\section*{Appendix: Cut bound for single-layer escape from a square pad array}

\subsection*{Premises and conventions}

A square array of pads is to be connected to the region around it by traces that lie in one wiring layer. The layer is treated as a plane with Cartesian coordinates $(x,y)$, and all distances are Euclidean. The derivation rests on four premises.

\begin{enumerate}
\item[(P1)] \emph{Array.} There are $k^2$ pads, where $k\ge 2$ is an integer. Each is a closed disc of diameter $d$. Their centres are the points $(ip,jp)$ with $i,j=0,\dots,k-1$, where $p>d$ is the pitch.
\item[(P2)] \emph{Traces.} A trace consists of all points within a distance $w/2$ of a continuous curve in the plane, its centre line, which starts at the centre of a pad. The width $w>0$ is common to all traces. A pad has at most one trace, and the trace does not change layer.
\item[(P3)] \emph{Clearance.} Each pad, together with its trace if it has one, is a separate net. Points of different nets are at least a distance $s>0$ apart. Applied to neighbouring pads, this requires $p-d\ge s$.
\item[(P4)] \emph{Escape.} A pad escapes if its centre line ends outside the closed square $S$ defined by $0\le x\le (k-1)p$ and $0\le y\le (k-1)p$. The escape of the array is complete if all $k^2$ pads escape.
\end{enumerate}

Two pads are \emph{adjacent} if their centres are a distance $p$ apart. The \emph{gap} between them is the part of the straight segment joining their centres that lies outside both discs; its length is $p-d$. A trace \emph{passes} a gap if its centre line meets the gap and the trace belongs to neither of the two pads. The statement that at most $n$ traces fit between adjacent pads means that no gap is passed by more than $n$ different traces. We call the integer $n\ge 0$ the capacity of a gap.

\subsection*{Capacity of one gap}

We first express $n$ through the dimensions in the premises. Suppose that $q\ge 1$ different traces pass a given gap. Choose for each of them one point at which its centre line meets the gap. Measure position along the segment from the centre of one of the two pads, and order the chosen points as $u_1<u_2<\dots<u_q$.

By (P2), the disc of radius $w/2$ about each chosen point is contained in the corresponding trace. Two discs that are at least $s$ apart have centres separated by at least $s$ plus the sum of their radii. Applying (P3) to the first trace and the first pad, and to the last trace and the second pad, therefore gives
\begin{equation}
u_1\ge \frac{d}{2}+s+\frac{w}{2},
\qquad
u_q\le p-\frac{d}{2}-s-\frac{w}{2}.
\label{eq:ends}
\end{equation}
Applying it to two successive traces gives
\begin{equation}
u_{l+1}-u_l\ge w+s,
\qquad l=1,\dots,q-1.
\label{eq:steps}
\end{equation}
The sum of the $q-1$ inequalities \eqref{eq:steps} bounds $u_q-u_1$ from below, and \eqref{eq:ends} bounds it from above:
\begin{equation}
(q-1)(w+s)\le u_q-u_1\le p-d-2s-w.
\label{eq:chain}
\end{equation}
Adding $w+2s$ to the outer members yields
\begin{equation}
qw+(q+1)s\le p-d.
\label{eq:fit}
\end{equation}
The gap must thus hold $q$ widths and $q+1$ clearances. Since $q$ is an integer, it cannot exceed
\begin{equation}
n=\left\lfloor\frac{p-d-s}{w+s}\right\rfloor ,
\label{eq:capacity}
\end{equation}
where $\lfloor\cdot\rfloor$ denotes the integer part. This number is non-negative because $p-d\ge s$. The direction of the centre lines did not enter the argument, so the limit holds for oblique and curved traces as well as for straight traces perpendicular to the gap. The counting below is valid for any integer $n$ that bounds the number of traces passing a gap, whether it comes from \eqref{eq:capacity} or from a stricter design rule.

\subsection*{The outer boundary cut}

Let the cut $\Gamma$ be the boundary of the square $S$. It runs through the centres of the \emph{outer} pads, those for which $i$ or $j$ equals $0$ or $k-1$. The remaining pads are \emph{interior}. Each of their two indices takes one of the $k-2$ values from $1$ to $k-2$, so their number is
\begin{equation}
N=(k-2)^2 .
\label{eq:interior}
\end{equation}
Each side of $\Gamma$ carries $k$ pad centres and hence $k-1$ gaps. The corners of $\Gamma$ are pad centres, so no gap is shared between two sides. The number of gaps on the cut is therefore
\begin{equation}
G=4(k-1).
\label{eq:gaps}
\end{equation}
These gaps are disjoint, and every point of $\Gamma$ lies either in one of them or in an outer pad.

We now show that the trace of every escaping interior pad passes one of these gaps. Put $c=(k-1)p/2$ and define the continuous function
\begin{equation}
\rho(x,y)=\max\bigl(|x-c|,\,|y-c|\bigr).
\label{eq:rho}
\end{equation}
It is smaller than $c$ inside $\Gamma$, equal to $c$ on $\Gamma$ and larger than $c$ outside $S$. Parametrise the centre line as $\mathbf r(t)$ with $0\le t\le 1$. The curve starts at the centre of an interior pad and, by (P4), ends outside $S$, so
\begin{equation}
\rho\bigl(\mathbf r(0)\bigr)\le c-p<c<\rho\bigl(\mathbf r(1)\bigr).
\label{eq:ivt}
\end{equation}
By the intermediate value theorem, the set of parameters with $\rho(\mathbf r(t))=c$ is not empty. By continuity it is closed, and it therefore has a smallest element, which marks the first contact of the centre line with $\Gamma$. This point cannot lie in an outer pad, because that pad is a different net and (P3) would be violated. It lies in a gap, and the trace passes that gap.

Assign each escaping interior pad to the gap of its first contact. Each such pad is then counted once, even if its trace crosses $\Gamma$ several times. Let $m_g$ be the number of pads assigned to gap $g$. Their traces are different and all pass that gap, so $m_g\le n$. Summing over the gaps bounds the number $N_{\mathrm{esc}}$ of escaping interior pads:
\begin{equation}
N_{\mathrm{esc}}=\sum_{g=1}^{G}m_g\le nG=4n(k-1).
\label{eq:cut}
\end{equation}
The outer pads do not appear in this count, since their centre lines start on $\Gamma$ and can leave $S$ without meeting a gap. Any room that their traces do take in a gap leaves the inequality $m_g\le n$ valid.

Complete escape means in particular that $N_{\mathrm{esc}}=N$. With \eqref{eq:interior} and \eqref{eq:cut}, it requires
\begin{equation}
(k-2)^2\le 4n(k-1).
\label{eq:bound}
\end{equation}

\subsection*{Solution for the array size}

Define the excess of interior pads over the capacity of the cut,
\begin{equation}
Q(k)=(k-2)^2-4n(k-1)=k^2-4(n+1)k+4(n+1),
\label{eq:excess}
\end{equation}
so that \eqref{eq:bound} reads $Q(k)\le 0$. Completing the square, and using $4(n+1)^2-4(n+1)=4n(n+1)$, gives
\begin{equation}
Q(k)=\bigl[k-2(n+1)\bigr]^2-4n(n+1).
\label{eq:square}
\end{equation}
The zeros of $Q$ are therefore real and equal to
\begin{equation}
k_\pm=2(n+1)\pm 2\sqrt{n(n+1)},
\label{eq:roots}
\end{equation}
and $Q(k)\le 0$ is equivalent to $k_-\le k\le k_+$. Because $\sqrt{n(n+1)}\ge n$, the lower zero satisfies $k_-\le 2(n+1)-2n=2$. The lower inequality is thus met by every array allowed by (P1). What remains of \eqref{eq:bound} is
\begin{equation}
k\le 2(n+1)+2\sqrt{n(n+1)} .
\label{eq:result}
\end{equation}

The integer part of the right-hand side has a closed form. From $(2n+1)^2-4n(n+1)=1$ it follows that
\begin{equation}
4n+3-k_+=2n+1-2\sqrt{n(n+1)}=\frac{1}{2n+1+2\sqrt{n(n+1)}} .
\label{eq:remainder}
\end{equation}
For $n\ge 0$ the last expression is positive and at most $1$, so $4n+2\le k_+<4n+3$. For integer $k$, the bound \eqref{eq:result} is consequently equivalent to
\begin{equation}
k\le k_{\mathrm{c}}=4n+2 .
\label{eq:integer}
\end{equation}
Substitution in \eqref{eq:excess} gives the excess on either side of this limit:
\begin{equation}
Q(4n+2)=-4n,
\qquad
Q(4n+3)=1 .
\label{eq:margins}
\end{equation}
The largest array admitted by the cut leaves $4n$ places unused, and the next larger array exceeds the capacity by one trace.

Under (P1)--(P4), the equivalent conditions \eqref{eq:bound}, \eqref{eq:result} and \eqref{eq:integer} are necessary for complete escape. They exclude every array with $k>k_{\mathrm{c}}$. The argument constructs no routing, so it does not assert that an array with $k\le k_{\mathrm{c}}$ can be escaped.

\subsection*{Consequences}

\emph{Pads that cannot escape.} If $k>k_{\mathrm{c}}$, subtracting \eqref{eq:cut} from \eqref{eq:interior} gives $N-N_{\mathrm{esc}}\ge Q(k)>0$. At least $Q(k)$ interior pads then fail to escape on this layer, however the traces are laid out.

\emph{Loading at the limit.} Suppose that an array with $k=k_{\mathrm{c}}$ and $n\ge 1$ is completely escaped. Its cut has $G=16n+4$ gaps. By \eqref{eq:margins}, the non-negative integers $n-m_g$ add up to $4n$, so at most $4n$ of them differ from zero. At least $12n+4$ gaps must therefore be filled to capacity.

\emph{Inner square cuts.} Removing the $l$ outermost rings of pads leaves a square array with $k-2l$ pads on a side. If $k-2l\ge 2$, the traces of its interior pads must cross its boundary square in order to leave $S$, and the same counting gives $Q(k-2l)\le 0$. When \eqref{eq:result} holds, we have $k_-\le 2\le k-2l\le k_+$, and this condition is already met. The concentric inner squares add no restriction to that of the outer cut.

\emph{Required design rule.} Solving \eqref{eq:integer} for the integer $n$ at a given $k$ yields
\begin{equation}
n\ge n_{\min}=\left\lceil\frac{k-2}{4}\right\rceil ,
\label{eq:nmin}
\end{equation}
where $\lceil\cdot\rceil$ denotes rounding up to an integer. For $k\ge 3$ we have $n_{\min}\ge 1$, and the capacity \eqref{eq:capacity} reaches this value when \eqref{eq:fit} holds with $q=n_{\min}$. With equal width and clearance, $w=s$, complete escape thus requires
\begin{equation}
w\le\frac{p-d}{2n_{\min}+1} .
\label{eq:width}
\end{equation}

\subsection*{Numerical illustration}

Consider a fan-out package with a pad pitch of $p=400\,\mu\mathrm{m}$ and $n=10$ redistribution traces per gap. As a model geometry with this capacity, take an assumed pad diameter $d=180\,\mu\mathrm{m}$, an assumed trace width $w=10\,\mu\mathrm{m}$ and an assumed clearance $s=10\,\mu\mathrm{m}$. The gap is then $220\,\mu\mathrm{m}$ long. By \eqref{eq:fit}, ten traces need $210\,\mu\mathrm{m}$ and eleven need $230\,\mu\mathrm{m}$, so ten fit and eleven do not.

Equation \eqref{eq:result} gives $k\le 42.98$, that is, $k_{\mathrm{c}}=42$. An array of this size has 1764 pads and measures $16.4\,\mathrm{mm}$ between the centres of opposite outer rows. The table compares the demand with the capacity of the cut for this array, for the next larger one and for an array with $k=50$.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & Interior pads $(k-2)^2$ & Capacity $4n(k-1)$ & Excess $Q(k)$ \\
\hline
$42$ & $1600$ & $1640$ & $-40$ \\
$43$ & $1681$ & $1680$ & $1$ \\
$50$ & $2304$ & $1960$ & $344$ \\
\hline
\end{tabular}
\end{center}

A complete escape at $k=42$ would use 97.6\% of the capacity of the cut and would fill at least 124 of its 164 gaps. At $k=43$ complete escape on one layer is impossible. At $k=50$ at least 344 interior pads cannot escape on the layer. By \eqref{eq:nmin}, complete escape of that array would require a capacity of at least 12 traces per gap; by \eqref{eq:width}, at the same pitch and the assumed pad diameter, equal width and clearance could then be no larger than $8.8\,\mu\mathrm{m}$.

The parabola $(k-2)^2$ of interior pads overtakes the straight line $4n(k-1)$ of the cut capacity at $k_+=42.98$ for $n=10$, as the figure shows with $k$ treated as continuous. Beyond this crossing, the vertical distance between the two is the excess $Q(k)$, a lower bound on the number of pads that cannot escape. The steeper line for $n=12$ moves the crossing to $k_+=50.98$, so that the cut no longer excludes the array with $k=50$.

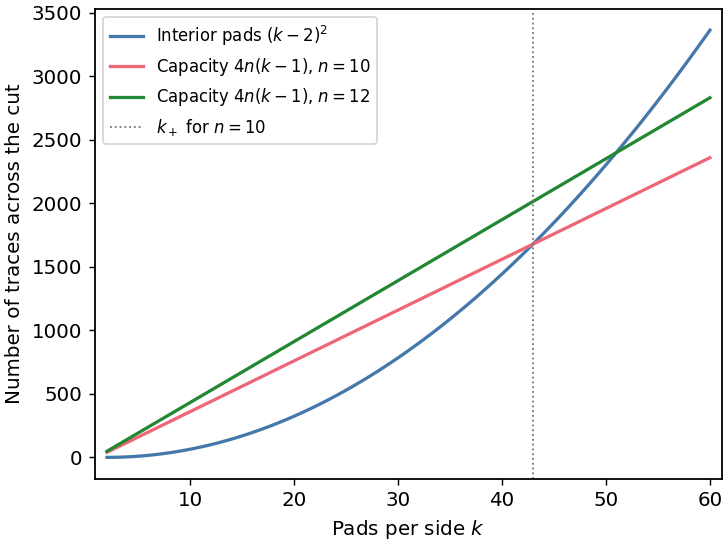

